Duration of transient enhanced diffusion with a surface sink

Student: After a silicon self-implant, clusters hold excess interstitials and release them during the anneal. I want the time for which they keep the dopants diffusing faster than in equilibrium. Why should the surface decide that time?

Lecturer: Because, in the model I will use, the surface is where the released interstitials leave. Take depth x positive into the silicon, with the surface at x = 0. Let C(x,t) be the concentration of free self-interstitials, D_I their constant diffusivity and C_I* their uniform equilibrium concentration. These are the premises:

(a) Transport is one-dimensional. Free interstitials are neither captured nor annihilated between the surface and the clusters.

(b) The clusters lie in the plane x = R_p. Their areal density q(t) counts the interstitials bound in them, not the clusters, and q(0) = Q.

(c) While q > 0, exchange with the clusters pins C(R_p) = S C_I*, with a constant supersaturation S > 1.

(d) The surface removes a net number k_s [C(0) − C_I*] per unit area and time. The recombination length is L = D_I/k_s.

(e) At t = 0 the profile between surface and clusters is already steady.

(f) The silicon below the clusters is already filled to S C_I* and closed at its far side.

The duration τ is the time at which q reaches zero, so it is the length of the pinned stage.

Student: The clusters are shrinking all the while. How can the profile be steady?

Lecturer: The profile feels the clusters through the value at R_p, and premise (c) holds that value fixed until q = 0. The surface condition does not change with time either. A profile that is steady at t = 0 therefore remains the solution throughout the pinned stage. What shrinks is the stock q, not the concentration beside it.

Student: Then let me try the profile. Steady diffusion without sources gives

D_I d²C/dx² = 0, so C(x) = A + Bx for 0 ≤ x ≤ R_p.

At the surface I would set C(0) = C_I*.

Lecturer: That would be the case k_s → ∞. For finite k_s, match the arriving flux to the removal rate. Fick's law gives the flux in the +x direction as −D_I dC/dx, so the flux toward the surface is

J = +D_I dC/dx = D_I B.

Premise (d) then requires

D_I B = k_s (A − C_I*).

Dividing by k_s gives

A = C_I* + L B.

Student: And the pinned value at the clusters gives the other condition:

A + B R_p = S C_I*.

Substituting A,

C_I* + B (R_p + L) = S C_I*,

B = (S − 1) C_I*/(R_p + L).

Lecturer: So the profile and the flux are

C(x) = C_I* [1 + (S − 1)(x + L)/(R_p + L)],   (1)

J = D_I C_I* (S − 1)/(R_p + L).   (2)

Equation (1) shows what L means geometrically: the straight line, continued outside the silicon, falls to C_I* at x = −L.

Student: I am uneasy about adding a surface property to a depth. One is a reaction, the other is a distance.

Lecturer: Add resistances instead. The same flux J passes through two steps in series. Diffusion needs the concentration drop J R_p/D_I, and the surface reaction needs the drop J/k_s. Their sum is the total drop:

(S − 1) C_I* = J (R_p/D_I + 1/k_s) = J (R_p + L)/D_I.

This is equation (2) again. L is the thickness of silicon whose diffusion resistance equals that of the surface reaction.

Student: Why S − 1? The clusters supply a concentration S C_I*, so I would have put S.

Lecturer: The surface also generates interstitials, at the rate k_s C_I*. Premise (d) contains that term with its minus sign. At S = 1 the whole region is at C_I*, and capture and generation at the surface cancel. A flux proportional to S would drain clusters that are in equilibrium with the silicon around them.

Student: Fine. Now the clock. Below the clusters C is uniform, so nothing flows that way, and the clusters lose what the surface removes:

dq/dt = −J.

Lecturer: Yes. J is constant by equation (2), so integration from q(0) = Q gives

q(t) = Q − J t.

Setting q(τ) = 0 gives τ = Q/J, or

τ = Q (R_p + L)/[D_I C_I* (S − 1)].   (3)

Student: Let me test the ends. For L → 0 it becomes Q R_p/[D_I C_I* (S − 1)], the perfect sink. For L → ∞ it diverges.

Lecturer: Both follow from the premises. With L → ∞ at fixed D_I, k_s goes to zero. The surface is then closed, the far side is closed by premise (f), and the clusters have nowhere to send their interstitials.

Student: Premise (f) is the one I don't believe. Suppose the silicon below the clusters starts at equilibrium and is very deep. Then it must swallow interstitials too.

Lecturer: Then replace (f) and calculate the loss. Let y = x − R_p ≥ 0, and let a half-space start at C = C_I*, again without capture or annihilation. Its boundary y = 0 is held at S C_I*. The solution is

C − C_I* = (S − 1) C_I* erfc[y/(2√(D_I t))].

It satisfies the diffusion equation. It equals (S − 1) C_I* at y = 0, and it vanishes for t → 0 at every y > 0 and for y → ∞ at every t > 0. Since the derivative of erfc(u) at u = 0 is −2/√π, the flux into the depth is

J_b(t) = (S − 1) C_I* √[D_I/(πt)].

Integrating from 0 to t gives the number absorbed per unit area:

M(t) = 2 (S − 1) C_I* √(D_I t/π).

Student: So the clusters die sooner, at some τ_b given by

J τ_b + M(τ_b) = Q.

Lecturer: Right. Divide by Q = Jτ and write z = τ_b/τ. Because M grows as the square root of time,

z + g √z = 1, with g = M(τ)/Q = 2 (R_p + L)/√(π D_I τ).   (4)

This is a quadratic equation for √z. Its positive root gives

τ_b/τ = {[√(g² + 4) − g]/2}².

Since z < 1, equation (4) also gives 1 − z = g√z < g. The fractional shortening is therefore smaller than g. You can calculate g from τ itself and decide whether premise (f) matters for your case.

Student: One more objection. Equation (3) says that a larger S shortens the transient. But a larger S also speeds up the dopant. Which one wins?

Lecturer: Add a premise for the dopant: its diffusivity is D_A = D_A* C/C_I*, where D_A* is its equilibrium value. The extra diffusion at a fixed depth x ≤ R_p is the time integral of D_A − D_A*. During the pinned stage C does not depend on time, so equations (1) and (3) give

∫₀^τ (D_A − D_A*) dt = D_A* (S − 1) [(x + L)/(R_p + L)] τ = D_A* Q (x + L)/(D_I C_I*).   (5)

Student: S has cancelled. So neither wins.

Lecturer: For the extra diffusion over the pinned stage, yes. Raising S compresses the same extra diffusion into a shorter time. Raising Q, or L at fixed D_I, increases it.

Student: Then give me a number. I have a 20 keV silicon implant, an anneal at 750 °C and a weakly recombining surface with L = 100 nm.

Lecturer: The implant energy enters through R_p and the temperature through D_I, C_I* and S. I take all of these as assumed parameters of a model silicon layer under your conditions, together with Q:

R_p = 30 nm (assumed)
Q = 10¹³ cm⁻² (assumed)
S = 1000 (assumed)
D_I = 10⁻⁷ cm²/s (assumed)
C_I* = 6 × 10⁸ cm⁻³ (assumed)

The transport product is

D_I C_I* = 60 cm⁻¹ s⁻¹.

The total length is R_p + L = 130 nm. Equation (2) gives the flux

J = 4.61 × 10⁹ cm⁻² s⁻¹,

and equation (3) gives

τ = Q/J = 2170 s, or 36.1 min.

Student: How much of that is the surface's doing?

Lecturer: Setting L = 0 with the other parameters unchanged gives 501 s. The finite recombination length multiplies the duration by 1 + L/R_p = 4.33. Here L exceeds R_p, so the surface reaction supplies the larger part of the resistance. Equation (1) puts the supersaturation at the surface at C(0)/C_I* = 769, while the clusters hold 1000.

Equation (3) adds the two resistances, and the plot shows the resulting τ against L, together with the duration each resistance would give alone, for fixed R_p = 30 nm, Q = 10¹³ cm⁻², S = 1000 and D_I C_I* = 60 cm⁻¹ s⁻¹. For L well below R_p the duration levels off at the perfect-sink value, and for L well above R_p it grows in proportion to L. The two limiting lines cross at L = R_p, where τ is twice either of them; your L = 100 nm lies on the side where the surface reaction dominates.

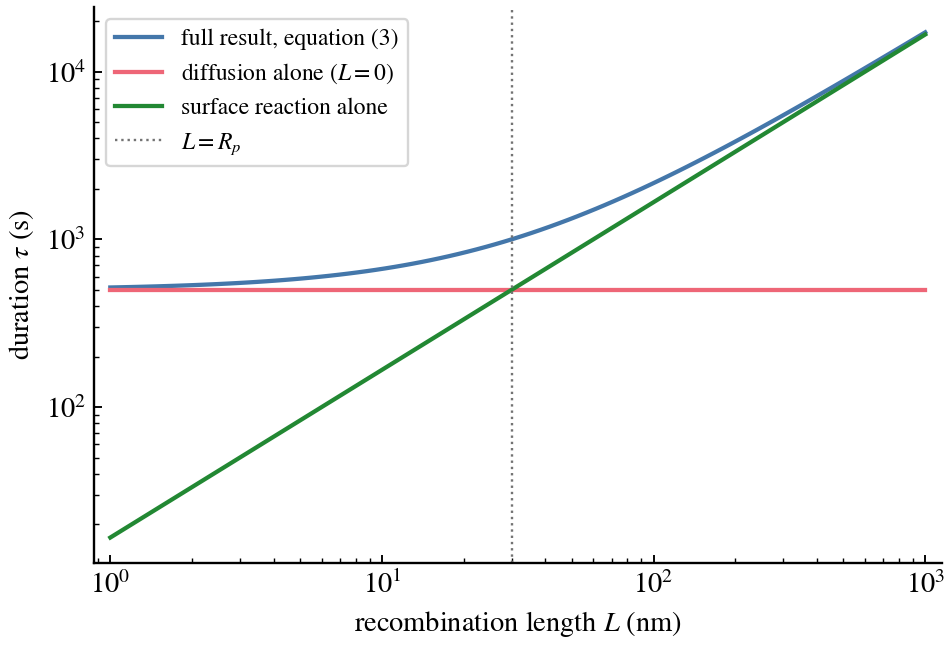

Student: And my deep silicon that starts at equilibrium?

Lecturer: Equation (4) gives g = 9.96 × 10⁻⁴. Solving the quadratic, the clusters last 0.0996 percent less long than τ. For these parameters, replacing premise (f) by the initially equilibrated half-space shortens the duration by less than one percent.

Student: So my answer is τ = 36.1 min for the model layer with premise (f), and the assumed parameters set that value.

Lecturer: Yes. By equation (3), doubling Q doubles it, and doubling C_I* at fixed S halves it.